**Student:** A normalized wavefunction can be as tall as I like. Why should its Wigner function have a ceiling?

**Lecturer:** Take one coordinate on the real line and a density operator $\rho$ of unit trace. Define

$$W(x,p)=\frac{1}{\pi\hbar}\int dy\,\langle x+y|\rho|x-y\rangle\,e^{-2ipy/\hbar}.$$

Parity acts as $\Pi\psi(q)=\psi(-q)$, and the displacement $D=e^{i(p\hat x-x\hat p)/\hbar}$ as $D\psi(q)=e^{ip(q-x/2)/\hbar}\psi(q-x)$. Composing them into $\Pi_{x,p}=D\Pi D^\dagger$ gives

$$\Pi_{x,p}\psi(q)=e^{2ip(q-x)/\hbar}\,\psi(2x-q).$$

Multiply by $\psi^*(q)$, integrate, and substitute $q=x-y$. You recover the defining integral for a pure state, and mixtures follow by linearity:

$$W(x,p)=\frac{1}{\pi\hbar}\operatorname{Tr}\left[\rho\,D\Pi D^\dagger\right].$$

**Student:** That's a rewriting. Where is the bound?

**Lecturer:** $\Pi_{x,p}$ is Hermitian and squares to one, so its eigenvalues are $\pm1$. If their probabilities are $P_\pm$, then $\pi\hbar W=P_+-P_-$. Hence

$$|W|\le\frac{1}{\pi\hbar},$$

which is 3.02 × 10³³ (J s)⁻¹. Equality holds if and only if $\rho$, pure or mixed, lies within one parity eigenspace about $(x,p)$.

**Student:** Show me something I can diagonalize.

**Lecturer:** Two levels are the fewest that contain both parities. Model the N₂ vibration as a harmonic oscillator, with $x$ the bond's extension, atomic masses of 14 amu, reduced mass $\mu$ and an assumed quantum $\hbar\omega$ of 0.3 eV. The model's length $\ell=\sqrt{\hbar/\mu\omega}$ is 4.46 pm. Keep

$$\psi_0=(\pi\ell^2)^{-1/4}e^{-q^2/2\ell^2},\qquad \psi_1=\sqrt2\,(q/\ell)\,\psi_0.$$

With $\alpha=(x/\ell+ip\ell/\hbar)/\sqrt2$ and $u=2|\alpha|^2$, Gaussian integration gives the elements $M_{mn}=\langle\psi_m|\Pi_{x,p}|\psi_n\rangle$:

$$M=e^{-u}\begin{pmatrix}1&2\alpha^*\\2\alpha&2u-1\end{pmatrix}.$$

**Student:** But that doesn't square to one!

**Lecturer:** Away from the origin, the reflection carries part of the state into higher levels. For $\rho$ confined to our two levels, those parts drop out of the trace. Thus $\pi\hbar W=\operatorname{Tr}(\rho M)$ lies between the eigenvalues of $M$. Its trace $2ue^{-u}$ and determinant $-e^{-2u}$ give

$$\lambda_\pm=e^{-u}\left(u\pm\sqrt{1+u^2}\right)=\pm e^{-u\pm\operatorname{arsinh}u}.$$

For $u>0$ we have $0<\operatorname{arsinh}u<u$, so $|\lambda_\pm|<1$. At the origin $M=\operatorname{diag}(1,-1)$. Within this model the bound is therefore reached at that single point, by $\psi_0$ and $\psi_1$, the two states of definite parity, as the general statement requires.

**Student:** And the first excited state elsewhere?

**Lecturer:** Read off $M_{11}$:

$$\pi\hbar W_1=(2u-1)e^{-u}.$$

Its derivative $(3-2u)e^{-u}$ puts the maximum at $u=3/2$. Along $p=0$, $x\ge0$:

| Point | $u$ | $x$ (pm) | $\pi\hbar W_1$ | $\lambda_-$ | $\lambda_+$ |
|---|---|---|---|---|---|
| Minimum | 0 | 0 | −1 | −1 | 1 |
| Zero | 1/2 | 3.15 | 0 | −0.375 | 0.981 |
| Maximum | 3/2 | 5.46 | 0.446 | −0.0676 | 0.737 |

**Student:** The state has definite parity, yet its maximum falls short.

**Lecturer:** It is odd about the origin. About the maximum, the even outcome has probability $P_+=(1+2e^{-3/2})/2$, or 0.723, so parity there is indefinite.

The extension $x$ varies in the plot, with $p=0$ and $\ell$ held at 4.46 pm. Both $\pi\hbar W_1$ and the ground state's $\pi\hbar W_0=e^{-u}$ stay between $\lambda_-$ and $\lambda_+$, as every state of our two levels must. Those limits touch $\pm1$ only at the origin, and at 5.46 pm the excited state peaks at 0.446, below even the 0.737 that two levels allow there.

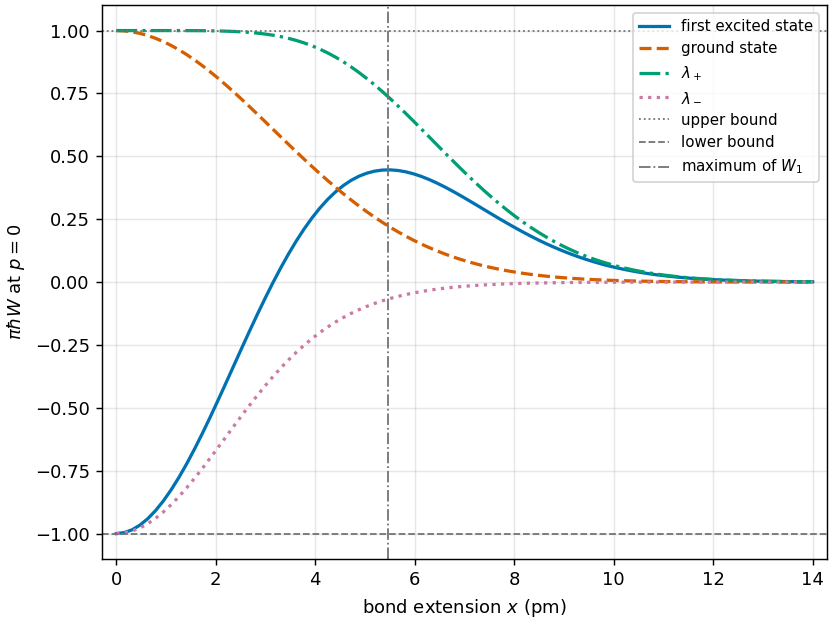

**Student:** Couldn't a stiffer bond squeeze the peak higher?

**Lecturer:** It shrinks $\ell$ and widens the momentum scale $\hbar/\ell$ by the same factor, leaving the heights unchanged. The ceiling's numerical value does depend on the measure. With $d^2\alpha=d(\operatorname{Re}\alpha)\,d(\operatorname{Im}\alpha)$ we have $dx\,dp=2\hbar\,d^2\alpha$, so the normalized function in the $\alpha$ plane is $2\hbar W$. Its bound is $2/\pi$, and our excited state takes the value $-2/\pi$ at the origin.